# Rytova–Keldysh potential of a polarisable sheet

## Premises and conventions

I want the interaction energy $V(r)$ of two point charges $e$ that lie a distance $r$ apart in a thin polarisable sheet. For an electron and a hole the energy is $-V(r)$. I work in Gaussian units, so in SI terms $e^2$ stands for $e^2/4\pi\varepsilon_0$. My premises are these:

1. The sheet is the plane $z=0$, with zero thickness.
2. The half-space $z>0$ is filled by an isotropic, uniform, linear dielectric of constant $\varepsilon_1$, and the half-space $z<0$ by one of constant $\varepsilon_2$. All fields are static.
3. The sheet responds to the in-plane field at its own position, linearly, isotropically and locally. Its dipole moment per area is $\mathbf P=-\chi\nabla_\parallel\phi(\boldsymbol\rho,0)$, with a constant $\chi>0$. It has no out-of-plane response.

Here $\boldsymbol\rho$ is the in-plane position and $\phi$ the electrostatic potential. The moment per area is a charge per length and the field is a charge per length squared, so $\chi$ is a length.

For in-plane Fourier transforms I use

$$f(\boldsymbol\rho)=\int\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\boldsymbol\rho}f(\mathbf q).$$

## Step 1: the potential in Fourier space

I put one charge $e$ at the origin. The polarised sheet carries the bound charge density

$$\sigma_{\rm ind}=-\nabla_\parallel\cdot\mathbf P=\chi\nabla_\parallel^2\phi(\boldsymbol\rho,0)
\quad\longrightarrow\quad
\sigma_{\rm ind}(q)=-\chi q^2\phi(q),$$

where $\phi(q)$ is the transform of the potential in the plane $z=0$.

Away from the plane there is no free charge, and each medium is uniform, so Laplace's equation holds:

$$\left(\partial_z^2-q^2\right)\phi(q,z)=0 .$$

The potential is continuous across the sheet and vanishes far from it. Both conditions together give

$$\phi(q,z)=\phi(q)\,e^{-q|z|}.$$

The normal field is therefore $E_z=+q\phi(q)$ just above the sheet and $E_z=-q\phi(q)$ just below it. I count the bound charge of the two media through $\varepsilon_1$ and $\varepsilon_2$, and the bound charge of the sheet as an explicit source. Gauss's law then reads

$$\varepsilon_1E_z(0^+)-\varepsilon_2E_z(0^-)=4\pi\left[e+\sigma_{\rm ind}(q)\right],$$

$$(\varepsilon_1+\varepsilon_2)\,q\,\phi(q)=4\pi\left[e-\chi q^2\phi(q)\right].$$

I solve for $\phi(q)$ and define

$$\kappa=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad r_0=2\pi\chi .$$

The result is

$$\phi(q)=\frac{2\pi e}{q(\kappa+r_0q)} .$$

A second charge $e$ in the plane adds to the electrostatic energy a part that depends on the separation. Because the response is linear, this part is $\tfrac12(e\phi+e\phi)=e\phi$; the self-energies do not depend on $r$. Hence

$$\boxed{V(q)=\frac{2\pi e^2}{q(\kappa+r_0q)}}$$

The induced charge shows what the sheet does:

$$\sigma_{\rm ind}(q)=-e\,\frac{r_0q}{\kappa+r_0q}.$$

It tends to zero for $q\to0$, so the total induced charge in the sheet vanishes. It tends to $-e$ for $q\to\infty$, so at short wavelengths the sheet cancels the point charge. The crossover lies at $q=\kappa/r_0$, which makes $r_0/\kappa$ the length scale of the problem.

## Step 2: back to real space

The angular integral is $\int_0^{2\pi}e^{iqr\cos\theta}d\theta=2\pi J_0(qr)$. The factor $q$ of the area element cancels the $1/q$ of $V(q)$:

$$V(r)=e^2\int_0^\infty\frac{J_0(qr)}{\kappa+r_0q}\,dq .$$

With $q=\kappa s/r_0$ and $x=\kappa r/r_0$ this becomes

$$V(r)=\frac{e^2}{r_0}\,I(x),\qquad I(x)=\int_0^\infty\frac{J_0(xs)}{1+s}\,ds .$$

One function of one variable remains. To turn it into a smoother integral I write

$$\frac1{1+s}=\int_0^\infty e^{-(1+s)u}\,du .$$

For large $s$ the modulus $|J_0(xs)|$ is bounded by a constant times $s^{-1/2}$, so $|J_0(xs)|/(1+s)$ is integrable. Fubini's theorem then lets me do the $s$ integral first. I insert $J_0(xs)=\frac1\pi\int_0^\pi\cos(xs\cos\theta)\,d\theta$ and get

$$\int_0^\infty J_0(xs)e^{-us}ds=\frac1\pi\int_0^\pi\frac{u\,d\theta}{u^2+x^2\cos^2\theta}=\frac1{\sqrt{u^2+x^2}} .$$

So, with $u=xt$ in the second form,

$$I(x)=\int_0^\infty\frac{e^{-u}}{\sqrt{u^2+x^2}}\,du=\int_0^\infty\frac{e^{-xt}}{\sqrt{1+t^2}}\,dt .$$

## Step 3: a differential equation for $I$

For $x>0$ the exponential allows differentiation under the integral sign. I find

$$I''+I=\int_0^\infty e^{-xt}\sqrt{1+t^2}\,dt .$$

Integration by parts gives

$$\int_0^\infty e^{-xt}\sqrt{1+t^2}\,dt=\frac1x+\frac1x\int_0^\infty\frac{t\,e^{-xt}}{\sqrt{1+t^2}}\,dt=\frac1x-\frac{I'}{x},$$

and therefore

$$I''+\frac{I'}{x}+I=\frac1x .$$

This is Bessel's equation of order zero with a source. For a particular solution I take the Struve function, defined by

$$H_0(x)=\sum_{k=0}^\infty\frac{(-1)^k(x/2)^{2k+1}}{\Gamma(k+\frac32)^2}.$$

Acting with $d^2/dx^2+x^{-1}d/dx$ multiplies $(x/2)^{2k+1}$ by $(k+\frac12)^2(x/2)^{-2}$. Since $\Gamma(k+\frac32)=(k+\frac12)\Gamma(k+\frac12)$,

$$H_0''+\frac{H_0'}{x}=\sum_{k=0}^\infty\frac{(-1)^k(x/2)^{2k-1}}{\Gamma(k+\frac12)^2}=\frac{2}{\pi x}-H_0 .$$

The term $k=0$ gave $2/\pi x$, because $\Gamma(\frac12)^2=\pi$, and the others reproduce $-H_0$. So $\frac\pi2H_0$ satisfies the equation for $I$, and

$$I(x)=\frac\pi2H_0(x)+A\,J_0(x)+B\,Y_0(x).$$

The constants $A$ and $B$ follow from the behaviour at small $x$.

## Step 4: small $x$, and the two constants

The function $\operatorname{arsinh}(u/x)$ has the $u$-derivative $1/\sqrt{u^2+x^2}$. I integrate by parts; the boundary terms vanish, and

$$I(x)=\int_0^\infty e^{-u}\ln\frac{u+\sqrt{u^2+x^2}}{x}\,du .$$

I compare this with the logarithm

$$L(x)=-\ln\frac x2-\gamma_E=\int_0^\infty e^{-u}\ln\frac{2u}{x}\,du,$$

where I used $\int_0^\infty e^{-u}\ln u\,du=-\gamma_E$, with $\gamma_E$ Euler's constant. The difference is

$$I(x)-L(x)=\int_0^\infty e^{-u}\ln\frac{u+\sqrt{u^2+x^2}}{2u}\,du .$$

The logarithm is positive, so $I>L$. Replacing $e^{-u}$ by 1 raises the integral, and with $u=xv$

$$I(x)-L(x)<x\int_0^\infty\ln\frac{v+\sqrt{1+v^2}}{2v}\,dv .$$

Another integration by parts, again with vanishing boundary terms, turns the last integral into

$$\int_0^\infty\left(1-\frac{v}{\sqrt{1+v^2}}\right)dv=\left[v-\sqrt{1+v^2}\right]_0^\infty=1 .$$

I have thus shown, for every $x>0$,

$$L(x)<I(x)<L(x)+x .$$

Now I match. For $x\to0$, $H_0\to0$, $J_0\to1$ and $Y_0=\frac2\pi\left[\ln(x/2)+\gamma_E\right]+o(1)$. The bounds say $I=-\left[\ln(x/2)+\gamma_E\right]+o(1)$. The coefficient of the logarithm requires $B=-\pi/2$. The constant terms then agree by themselves, so $A=0$. With $x=\kappa r/r_0$ the potential is

$$\boxed{V(r)=\frac{\pi e^2}{2r_0}\left[H_0\!\left(\frac{\kappa r}{r_0}\right)-Y_0\!\left(\frac{\kappa r}{r_0}\right)\right]}$$

## Step 5: the two limits

**Short distance.** Multiplying the bounds of Step 4 by $e^2/r_0$ gives

$$0<V(r)+\frac{e^2}{r_0}\left[\ln\frac{\kappa r}{2r_0}+\gamma_E\right]<\frac{e^2\kappa r}{r_0^2}.$$

The upper bound vanishes with $r$, so for $r\ll r_0/\kappa$

$$V(r)\to-\frac{e^2}{r_0}\left[\ln\frac{\kappa r}{2r_0}+\gamma_E\right].$$

The surroundings enter this limit through an additive constant: changing $\kappa$ shifts the logarithm but leaves its prefactor $e^2/r_0$ alone.

**Long distance.** The function $(1+y)^{-1/2}$ is convex and lies above its tangent at $y=0$. With $y=t^2$,

$$1-\frac{t^2}{2}\le\frac1{\sqrt{1+t^2}}\le1 .$$

I multiply by $e^{-xt}$ and integrate over $t$:

$$\frac1x-\frac1{x^3}<I(x)<\frac1x .$$

In terms of the potential,

$$\frac{e^2}{\kappa r}\left[1-\left(\frac{r_0}{\kappa r}\right)^2\right]<V(r)<\frac{e^2}{\kappa r}.$$

So $V(r)\to e^2/\kappa r$ for $r\gg r_0/\kappa$, and the polarisability of the sheet drops out. The right-hand inequality holds at every $r$: the sheet weakens the repulsion at all distances.

## Numerical illustration: a suspended MoS$_2$ monolayer

I model the suspended monolayer as a sheet with an assumed screening length $r_0=$ 4 nm and vacuum on both sides, $\varepsilon_1=\varepsilon_2=1$. Then $\kappa=1$ and $\chi=r_0/2\pi=$ 0.637 nm. The energy scale is $e^2/r_0=$ 360 meV. I evaluate the boxed formula for $V(r)$ at three separations and set the two limiting forms beside it.

| $r$ (nm) | $x=\kappa r/r_0$ | $V(r)$ (meV) | logarithmic form (meV) | $e^2/\kappa r$ (meV) |
|---|---|---|---|---|
| 1 | 0.250 | 616 | 541 | 1440 |
| 4 | 1.00 | 272 | 41.7 | 360 |
| 40 | 10.0 | 35.7 | −787 | 36.0 |

At 1 nm the model sheet reduces the repulsion to less than half of its Coulomb value, and the logarithmic form is the closer of the two limits. At 4 nm, where $r=r_0/\kappa$, the Coulomb form is already the closer one. At 40 nm the potential lies 0.93 percent below $e^2/\kappa r$, within the bound $(r_0/\kappa r)^2=$ 1.0 percent from Step 5. For an electron and a hole 1 nm apart, the interaction energy in this model is −616 meV.

Step 5 gives the two limiting forms, drawn here together with the full $V(r)$ for $r_0=$ 4 nm and $\kappa=1$. The potential lies between them throughout: it approaches the logarithmic form, a straight line on this logarithmic $r$ axis, at short distance and $e^2/\kappa r$ at long distance. Around $r=r_0/\kappa$ it is visibly separate from both.

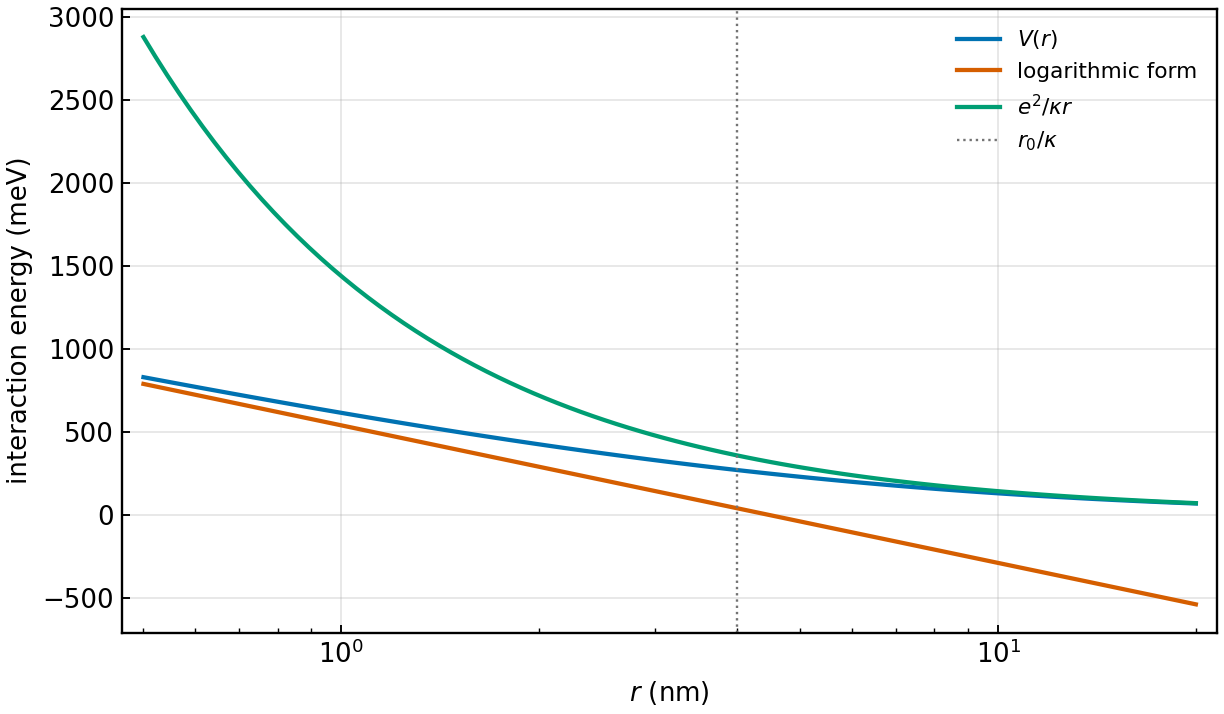

